\section{Axial null point of an unbalanced magnetron}

An unbalanced magnetron with a stronger outer pole has a point on its axis where the magnetic field vanishes. For a point centre pole that sends flux $F_c$ out of the target plane, and a thin ring pole of radius $R$ that takes up flux $F_o>F_c$, the height of this point is
\begin{equation}
z_0=\frac{R}{\sqrt{(F_o/F_c)^{2/3}-1}} .
\label{eq:result}
\end{equation}
This page derives the formula, shows that the null is unique on the axis, finds the shape of the field around it, and follows it as the two fluxes approach each other.

\subsection{Premises and conventions}

We use cylindrical coordinates $(\rho,\varphi,z)$. The target plane is $z=0$, the discharge side is $z>0$, and the axis of the magnetron is $\rho=0$. The premises are:
\begin{enumerate}
\item The field is static. The region $z>0$ carries no electric current and has permeability $\mu_0$. The plasma current is therefore left out.
\item Magnetic flux crosses the target plane at the two poles and nowhere else.
\item The centre pole is a point at the origin. The outer pole is a uniform ring of negligible width with radius $R$, centred on the axis.
\item The field comes from these poles alone, and its potential tends to zero at large distance.
\end{enumerate}

Both $F_c$ and $F_o$ are positive magnitudes, measured as flux through the target plane. The centre pole sends $F_c$ into the region $z>0$, and the ring receives $F_o$ from it. We write
\begin{equation}
q=\frac{F_o}{F_c}
\end{equation}
for the flux ratio. Balanced means $q=1$. Reversing both polarities changes the sign of $\mathbf B$ everywhere and leaves the position of a null unchanged.

\subsection{Step 1: the field of one small pole}

Without current, the static field obeys $\nabla\times\mathbf B=0$ in the half-space $z>0$. This region is simply connected, so a potential $U$ exists with
\begin{equation}
\mathbf B=-\nabla U .
\end{equation}
The condition $\nabla\cdot\mathbf B=0$ then gives Laplace's equation, $\nabla^2U=0$.

Take a pole at the origin that sends unit flux into the half-space. We try
\begin{equation}
U_1=\frac{1}{2\pi s},\qquad s=\sqrt{\rho^2+z^2}.
\label{eq:unit}
\end{equation}
This function is harmonic for $z>0$ and tends to zero at large $s$. Its normal field is
\begin{equation}
-\frac{\partial U_1}{\partial z}=\frac{z}{2\pi(\rho^2+z^2)^{3/2}} .
\end{equation}
The flux through a plane at height $z>0$ is
\begin{equation}
\int_0^\infty \frac{z}{2\pi(\rho^2+z^2)^{3/2}}\,2\pi\rho\,d\rho
=\left[-\frac{z}{\sqrt{\rho^2+z^2}}\right]_0^\infty=1 .
\end{equation}
The part of this flux that passes outside a circle of radius $\epsilon$ is $z/\sqrt{\epsilon^2+z^2}$. For any fixed $\epsilon>0$ it tends to zero as $z\to0$. The whole unit flux therefore emerges at the origin, as premise 2 demands.

The prefactor is $1/(2\pi)$ because $F$ counts the flux into a half-space. If flux were counted over a full sphere, the prefactor would be $1/(4\pi)$ for both poles. A common factor cannot move a point where the sum is zero.

\paragraph{Uniqueness.} Suppose two potentials satisfy the same pole conditions and both tend to zero at infinity. Their difference $V$ is harmonic for $z>0$ and has $\partial V/\partial z=0$ over the whole plane $z=0$. Its even reflection, $V(\rho,\varphi,-z)=V(\rho,\varphi,z)$, is then harmonic in all space. By Liouville's theorem a bounded harmonic function in all space is constant. Since $V$ tends to zero, the constant is zero. The potential built from \eqref{eq:unit} is thus the one that the premises fix.

\subsection{Step 2: adding the ring}

Laplace's equation and the pole conditions are linear, so the potentials of the pole elements add. An arc $R\,d\varphi'$ of the ring receives the flux $F_o\,d\varphi'/(2\pi)$. Every such arc lies at the same distance $\sqrt{R^2+z^2}$ from the axial point at height $z$. The integral over the ring therefore gives its total flux divided by one common distance:
\begin{equation}
U(0,z)=\frac{1}{2\pi}\left[\frac{F_c}{z}-\frac{F_o}{\sqrt{R^2+z^2}}\right].
\label{eq:potential}
\end{equation}
The minus sign expresses the opposite polarity of the ring.

Rotation about the axis leaves the poles unchanged. A transverse field on the axis would single out a direction that this rotation changes, so the transverse field is zero there. The axial component follows from differentiating \eqref{eq:potential}:
\begin{equation}
B_z(0,z)=\frac{1}{2\pi}\left[\frac{F_c}{z^2}-\frac{F_o\,z}{(R^2+z^2)^{3/2}}\right].
\label{eq:field}
\end{equation}

The factor $z$ in the second term has a direct geometric meaning. Each arc contributes a field of magnitude proportional to $1/(R^2+z^2)$, directed along the line to that arc. Its axial projection brings in the cosine $z/\sqrt{R^2+z^2}$. The transverse projections cancel around the ring.

\subsection{Step 3: existence, uniqueness and position}

We take the field of the centre pole out of \eqref{eq:field} as a factor:
\begin{equation}
B_z(0,z)=\frac{F_c}{2\pi z^2}\,\bigl[1-q\,g(z)\bigr],
\qquad
g(z)=\left(1+\frac{R^2}{z^2}\right)^{-3/2}.
\label{eq:factor}
\end{equation}
The prefactor is positive at every finite $z>0$. A null therefore requires $q\,g(z)=1$.

As $z$ rises from zero to infinity, $R^2/z^2$ falls steadily from infinity to zero. Hence $g$ rises steadily from 0 towards 1, and it stays below 1 at finite height. This leaves two cases:
\begin{itemize}
\item For $q\le1$ the product $q\,g$ stays below 1. The axial field is positive at every finite height, and there is no axial null.
\item For $q>1$ the product $q\,g$ passes through 1 once. There is one axial null, with $B_z>0$ below it and $B_z<0$ above it.
\end{itemize}

In the second case, set $q\,g(z_0)=1$:
\begin{equation}
\left(1+\frac{R^2}{z_0^2}\right)^{3/2}=q .
\end{equation}
Both sides are positive, so we may take the power $2/3$:
\begin{equation}
1+\frac{R^2}{z_0^2}=q^{2/3},
\qquad
\frac{R^2}{z_0^2}=q^{2/3}-1 .
\label{eq:ratio}
\end{equation}
The right side is positive because $q>1$. The positive root for $z_0$ is the stated result \eqref{eq:result}. The height depends on the ratio of the fluxes and scales with the ring radius. The absolute strength of the magnets drops out.

The height $z$, in units of the ring radius, is varied in the figure at four fixed flux ratios $q$; the curves show the axial field divided by that of the centre pole alone, $1-q\,g(z)$. The balanced curve, $q=1$, stays above zero. Each curve with $q>1$ crosses zero once, and the crossing lies closer to the target for larger $q$.

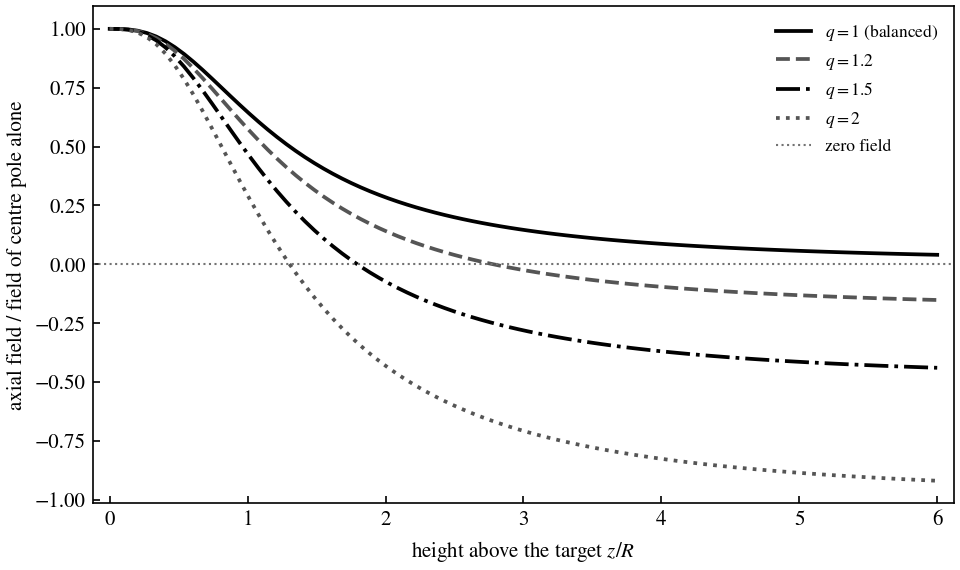

\subsection{Step 4: the field around the null}

The slope of the axial field tells us how the null is crossed. In the derivative of \eqref{eq:factor}, the term from the prefactor contains $1-q\,g$ and vanishes at $z_0$. What remains is
\begin{equation}
\left.\frac{\partial B_z}{\partial z}\right|_{z_0}
=-\frac{F_c}{2\pi z_0^2}\,q\,g'(z_0).
\end{equation}
Differentiating $\ln g$ gives
\begin{equation}
\frac{g'(z)}{g(z)}=\frac{3R^2}{z(R^2+z^2)} .
\end{equation}
At the null $q\,g=1$, and \eqref{eq:ratio} gives $R^2/(R^2+z_0^2)=1-q^{-2/3}$. Therefore
\begin{equation}
\left.\frac{\partial B_z}{\partial z}\right|_{z_0}=-G,
\qquad
G=\frac{3F_c}{2\pi z_0^3}\left(1-q^{-2/3}\right)>0 .
\label{eq:gradient}
\end{equation}

The radial field near the axis follows from $\nabla\cdot\mathbf B=0$. For a field with axial symmetry and no azimuthal component this reads
\begin{equation}
\frac1\rho\frac{\partial(\rho B_\rho)}{\partial\rho}=-\frac{\partial B_z}{\partial z}.
\end{equation}
Close to the null the right side equals $G$ to lowest order. Integration from the axis, where $\rho B_\rho=0$, gives $\rho B_\rho=G\rho^2/2$. By symmetry $B_z$ has no term linear in $\rho$. To first order in the distance from the null we then have
\begin{equation}
B_\rho=\frac{G}{2}\,\rho,
\qquad
B_z=-G\,(z-z_0).
\label{eq:local}
\end{equation}
The field points towards the null along the axis, from both sides, and away from it in the transverse plane.

A field line obeys $d\rho/dz=B_\rho/B_z$. With \eqref{eq:local},
\begin{equation}
\frac{2\,d\rho}{\rho}=-\frac{dz}{z-z_0}
\quad\Longrightarrow\quad
\rho^2\,(z-z_0)=\text{constant}.
\end{equation}
Lines that approach close to the axis therefore turn outwards before they reach the height $z_0$. Lines from the target turn below it, and lines from large distance turn above it.

\subsection{Step 5: where the flux goes}

At a distance $r$ from the origin much larger than $R$, each pole element gives the field of a pole at the origin plus a correction of order $1/r^3$. The radial field is
\begin{equation}
B_r=-\frac{F_o-F_c}{2\pi r^2}+O\!\left(\frac{1}{r^3}\right).
\end{equation}
For $q>1$ it points inwards over the whole of a sufficiently large hemisphere. No line from the centre pole can leave through that hemisphere. Nor can a line close on itself, because $U$ falls along it. A flux tube cannot end at a point of zero field, since it would carry no flux there. Hence the entire flux $F_c$ ends on the ring.

The ring receives $F_o$ in total. The remainder, $F_o-F_c$, reaches it from large distance. As a fraction of the ring flux this open part is
\begin{equation}
\frac{F_o-F_c}{F_o}=1-\frac1q .
\label{eq:open}
\end{equation}

\subsection{Step 6: approach to balance}

Write $q=1+\delta$ with $\delta>0$. The expansion $(1+\delta)^{2/3}=1+\tfrac23\delta+O(\delta^2)$ turns \eqref{eq:result} into
\begin{equation}
z_0\simeq R\sqrt{\frac{3}{2\delta}}\qquad(\delta\to0).
\label{eq:near}
\end{equation}
The null moves to infinity as the magnetron becomes balanced.

At exact balance the leading terms of the two poles cancel at large height. From \eqref{eq:factor} with $q=1$, and $g=1-3R^2/(2z^2)+O(z^{-4})$,
\begin{equation}
B_z(0,z)\simeq\frac{3F_cR^2}{4\pi z^4}\qquad(z\to\infty).
\end{equation}
This is positive, in agreement with the absence of an axial null at $q=1$.

The same divergence makes the position sensitive to the flux ratio. The logarithm of \eqref{eq:result} is $\ln z_0=\ln R-\tfrac12\ln(q^{2/3}-1)$. Differentiation at fixed $R$ gives
\begin{equation}
\frac{d\ln z_0}{d\ln q}
=-\frac{q^{2/3}}{3\,(q^{2/3}-1)}
=-\frac13\left(1+\frac{z_0^2}{R^2}\right),
\label{eq:sensitivity}
\end{equation}
where the last form uses \eqref{eq:ratio}. The further the null lies from the target, measured in ring radii, the more strongly it responds to a given relative change of $q$.

\subsection{Numerical illustration: a nearly balanced copper magnetron}

Consider a magnetron with a copper target of diameter 75 mm and flux ratio $q=1.1$. The ring radius is an assumed parameter of the model, $R=32$ mm, which places the ring under the target. The fluxes are those through the target plane, so no material property of copper enters the calculation.

First we form the quantity under the root:
\begin{equation}
q^{2/3}-1=0.06560.
\end{equation}
The height in units of the ring radius, and then in millimetres, is
\begin{equation}
\frac{z_0}{R}=3.904,
\qquad
z_0=124.9\ \text{mm}.
\end{equation}
In this model the null lies more than one target diameter above the target.

We can check the balance of the two poles by inserting this height into \eqref{eq:field}. In units of $F_c/(2\pi R^2)$, the centre pole contributes $+0.06560$ and the ring contributes $-0.06560$. Their sum is zero.

The near-balance form \eqref{eq:near}, with $\delta=0.10$, gives 123.9 mm. This is 0.80 per cent below the value from the full formula.

By \eqref{eq:open}, the open part of the ring flux is 9.09 per cent. Equation \eqref{eq:sensitivity} gives
\begin{equation}
\frac{d\ln z_0}{d\ln q}=-5.41.
\end{equation}
For a small change of the flux ratio, the relative shift of the null is thus 5.41 times the relative change of $q$, and opposite in sign. A stronger outer pole draws the null towards the target.